\section*{Angular broadening when electrons take part of the energy}

An Sb ion of mass $M_1$ and kinetic energy $E$ moves through Si. The target atoms have mass $M_2$ and number density $N$, and they are at rest before each collision. One nuclear collision transfers the energy $T$ and turns the ion by the angle $\phi$. The accumulated angle $\Theta$ is the space angle between the current and the initial direction of motion. For an ion that slows from $E_0$ to $E_1$, the result under study is
\begin{equation}
\langle\Theta^2\rangle_0=\mu\ln\frac{E_0}{E_1},\qquad \mu=\frac{M_2}{M_1}.
\label{eq:log}
\end{equation}

It rests on five premises:
\begin{enumerate}
\item Nuclear collisions are elastic and soft, $T\ll E$.
\item Collisions are independent, and their azimuths are uniformly distributed.
\item The accumulated angle stays small.
\item All ions have the same energy at a given path length.
\item The whole energy loss is nuclear.
\end{enumerate}
The fifth premise is the one to be dropped here. The other four are kept throughout.

\subsection*{Step 1: one collision}

\textbf{Predict.} For soft collisions, is $\phi$ proportional to $T$ or to $\sqrt{T}$?

The momenta before and after the collision form a triangle. The recoil carries the squared momentum $2M_2T$, so the law of cosines gives
\begin{equation}
2M_2T=2M_1E+2M_1(E-T)-4M_1\sqrt{E(E-T)}\,\cos\phi .
\end{equation}
With $t=T/E$ this becomes
\begin{equation}
\cos\phi=\frac{1-(1+\mu)t/2}{\sqrt{1-t}}=1-\frac{\mu t}{2}+O(t^2).
\end{equation}
Comparison with $\cos\phi=1-\phi^2/2+\dots$ yields, to leading order in $t$,
\begin{equation}
\phi^2=\mu\,\frac{T}{E}.
\label{eq:single}
\end{equation}
The angle is therefore proportional to $\sqrt{T}$. Its square is proportional to $T$, and this is what ties broadening to energy loss.

\subsection*{Step 2: many collisions}

\textbf{Predict.} An ion already tilted by $\Theta$ is turned by a further $\phi$. Which quantity adds up on average, the angle or its square?

Small deflections add as vectors in the plane perpendicular to the initial direction. If $\psi$ is the angle between the two vectors, the new squared angle is
\begin{equation}
\Theta'^2=\Theta^2+\phi^2+2\Theta\phi\cos\psi .
\end{equation}
The average over a uniform $\psi$ removes the last term, so the squares add. In a path element $dx$ the mean number of collisions belonging to the cross section $d\sigma$ is $N\,d\sigma\,dx$. With the nuclear stopping cross section $S_n=\int T\,d\sigma$, equation (\ref{eq:single}) gives
\begin{equation}
\frac{d\langle\Theta^2\rangle}{dx}=N\int\phi^2\,d\sigma=\mu\,\frac{N S_n}{E}.
\label{eq:rate}
\end{equation}

\textbf{Predict.} Must this rate be changed if the ion also loses energy to electrons?

Treat the electronic loss as a friction force antiparallel to the velocity. Such a force changes the speed and leaves the direction alone. Equation (\ref{eq:rate}) therefore keeps its form, with $E$ the actual energy at $x$. The fifth premise has not been used yet.

\subsection*{Step 3: where the premise enters}

Equation (\ref{eq:rate}) counts path length, whereas equation (\ref{eq:log}) counts energy. The change of variable needs the total energy loss. Let $S_e$ be the electronic stopping cross section, defined so that $NS_e$ is the energy lost to electrons per unit path, and let $r=S_e/S_n$. Then
\begin{equation}
\frac{dE}{dx}=-N(S_n+S_e)=-NS_n(1+r),
\label{eq:loss}
\end{equation}
and division of (\ref{eq:rate}) by (\ref{eq:loss}) gives
\begin{equation}
\frac{d\langle\Theta^2\rangle}{dE}=-\frac{\mu}{E}\,\frac{1}{1+r(E)} .
\label{eq:dE}
\end{equation}
Setting $r=0$ and integrating from $E_0$ down to $E_1$ returns equation (\ref{eq:log}). This is the place where the fifth premise acts: it replaces the nuclear share of the loss, $1/(1+r)$, by 1.

\textbf{Predict.} Two ions slow from the same $E_0$ to the same $E_1$, one with electronic loss and one without. Which beam is broader?

The factor $1/(1+r)$ is below 1 for $r>0$, so the beam with electronic loss is narrower. Part of its energy has gone into a channel that does not deflect.

\subsection*{Step 4: the first correction}

Use the identity
\begin{equation}
\frac{1}{1+r}=1-r+\frac{r^2}{1+r}
\end{equation}
in the integral of equation (\ref{eq:dE}):
\begin{equation}
\langle\Theta^2\rangle=\mu\ln\frac{E_0}{E_1}-\mu\int_{E_1}^{E_0}\frac{S_e}{S_n}\,\frac{dE}{E}+\rho ,
\label{eq:first}
\end{equation}
\begin{equation}
0<\rho<\mu\int_{E_1}^{E_0}r^2\,\frac{dE}{E}.
\label{eq:bound}
\end{equation}
The second term of (\ref{eq:first}) is the first correction. The remainder $\rho$ is positive, so the first correction by itself overstates the narrowing.

\textbf{Predict.} Can the relative size of the correction be enclosed before any integral is done?

Divide the correction by $\langle\Theta^2\rangle_0$. The quotient is minus the average of $r$ with weight $dE/E$, and an average lies between the smallest and the largest value of $r$ on the interval. For a short energy interval, the relative correction is therefore close to minus the local stopping ratio.

\subsection*{Step 5: a model for the stopping ratio}

Take $S_n$ constant over the interval and the electronic friction proportional to velocity, so that $S_e\propto\sqrt{E}$. Then
\begin{equation}
r(E)=r_0\sqrt{\frac{E}{E_0}},\qquad r_0=\frac{S_e(E_0)}{S_n(E_0)} .
\end{equation}
With $q=E_1/E_0$, the first correction is
\begin{equation}
\Delta_1=-\mu r_0\int_q^1\frac{dz}{\sqrt z}=-2\mu r_0\left(1-\sqrt q\right),
\label{eq:delta}
\end{equation}
and its relative size is
\begin{equation}
\frac{|\Delta_1|}{\langle\Theta^2\rangle_0}=\frac{2r_0(1-\sqrt q)}{\ln(1/q)} .
\label{eq:relative}
\end{equation}

\subsection*{Step 6: Sb in Si}

The ion starts at $E_0=$ 50 keV and loses 10\% of its energy, which leaves $E_1=$ 45 keV. The masses are $M_1=$ 121.76 amu and $M_2=$ 28.085 amu, so $\mu=$ 0.231. For the stopping ratio at $E_0$ the model takes the assumed value $r_0=$ 0.1. The corrected angles below are thus results of the model.

\textbf{Predict.} Enclose the relative correction with the averaging argument of Step 4.

On this interval $r$ runs from 0.09487 to 0.1, so the first-order reduction of the mean square must lie between 9.49\% and 10.0\%. Equation (\ref{eq:relative}) gives 9.74\%.

\begin{center}
\begin{tabular}{lcc}
 & $\langle\Theta^2\rangle$ (rad$^2$) & rms angle (degrees)\\
\hline
Purely nuclear loss & 0.02430 & 8.93\\
With first correction & 0.02193 & 8.49\\
\end{tabular}
\end{center}

The correction to the mean square is $|\Delta_1|=$ 0.00237 rad$^2$. The rms angle shrinks by 5.00\%, about half the relative change of the mean square, because $\sqrt{1-\delta}=1-\delta/2+O(\delta^2)$.

\subsection*{Step 7: check the remainder}

In this model equation (\ref{eq:dE}) can be integrated in closed form. The substitution $u=\sqrt{E/E_0}$ leads to
\begin{equation}
\langle\Theta^2\rangle=2\mu\int_{\sqrt q}^1\frac{du}{u(1+r_0u)}
=\mu\left[\ln\frac1q-2\ln\frac{1+r_0}{1+r_0\sqrt q}\right].
\label{eq:full}
\end{equation}

\textbf{Predict.} Will this value lie above or below the first-order one?

It lies above, since $\rho>0$. Equation (\ref{eq:full}) gives 0.02215 rad$^2$, a reduction of 8.88\% from the purely nuclear value. The bound (\ref{eq:bound}) reads $\rho<\mu r_0^2(1-q)$ here. Relative to $\langle\Theta^2\rangle_0$, the remainder is 0.865\% and its bound is 0.949\%.

\subsection*{Step 8: the same path instead of the same loss}

So far the two beams were compared at equal final energy. Now let both travel the same path length $x$.

\textbf{Predict.} Does electronic loss still make the beam narrower?

Equation (\ref{eq:rate}) has $E$ in the denominator, and at a given $x$ the ion with electronic loss is slower. Since $S_n$ is constant in the model, this ion is deflected more strongly per unit path. The sign reverses.

To find the size, set $s=NS_nx/E_0$, $e=E/E_0$ and $w=1-s$, with $0<w<1$. Equation (\ref{eq:loss}) becomes $de/ds=-(1+r_0\sqrt e)$ with $e(0)=1$. To first order in $r_0$ the root may be evaluated with $e=1-s$, so that
\begin{equation}
e=w-\frac{2r_0}{3}\left(1-w^{3/2}\right)+O(r_0^2).
\end{equation}
Expanding $1/e$ in $\langle\Theta^2\rangle=\mu\int_0^s ds'/e(s')$ gives
\begin{equation}
\langle\Theta^2\rangle=\mu\left[\ln\frac1w+\frac{2r_0}{3}\left(\frac1w-3+2\sqrt w\right)\right]+O(r_0^2).
\label{eq:path}
\end{equation}
The last round bracket vanishes at $w=1$. Its derivative, $-w^{-2}+w^{-1/2}$, is negative for $w<1$, so the bracket is positive there and the beam is broader.

Choose the path on which nuclear stopping alone would remove 10\% of the energy, so that $w=q$. To first order the ion now loses 11.0\% in total, and its mean square angle rises by 0.54\%. At equal energy loss the first correction was a decrease of 9.74\%, larger in magnitude by a factor of 18.

The two corrections differ because they answer different questions. At fixed energy loss, electrons replace nuclear collisions and the correction is of first order in the fractional loss. At fixed path, they act through the lowered energy. For small $s$ the correction in (\ref{eq:path}) is $\mu r_0s^2/2$, which is of second order. A statement about the effect of electronic stopping on the angular width must therefore say which of the two is held fixed.

How does the first-order change of $\langle\Theta^2\rangle$ depend on the energy loss in the two comparisons? The plot shows this change relative to the purely nuclear value, with $r_0=$ 0.1 held fixed, against the fractional energy loss of the purely nuclear beam. At equal energy loss the change is negative and starts close to $-r_0$, whereas at equal path length it is positive and grows from nearly zero.

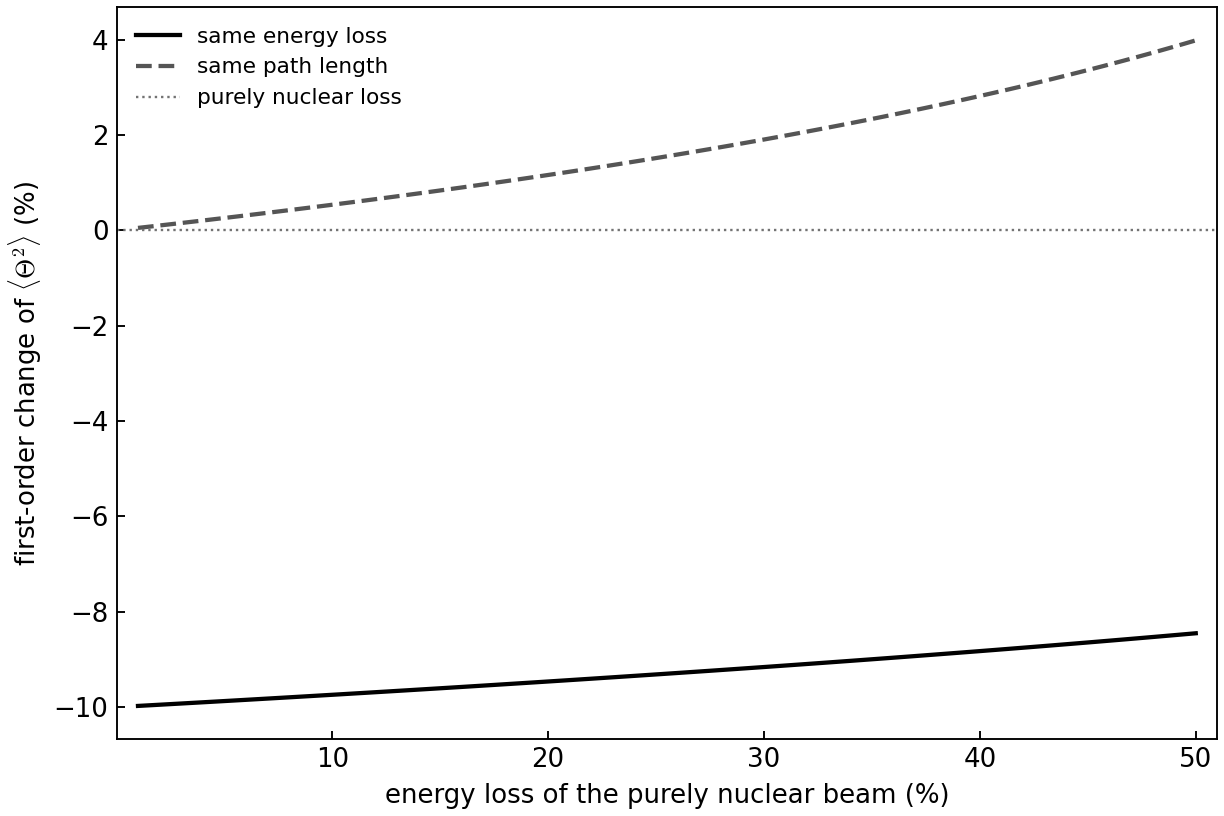

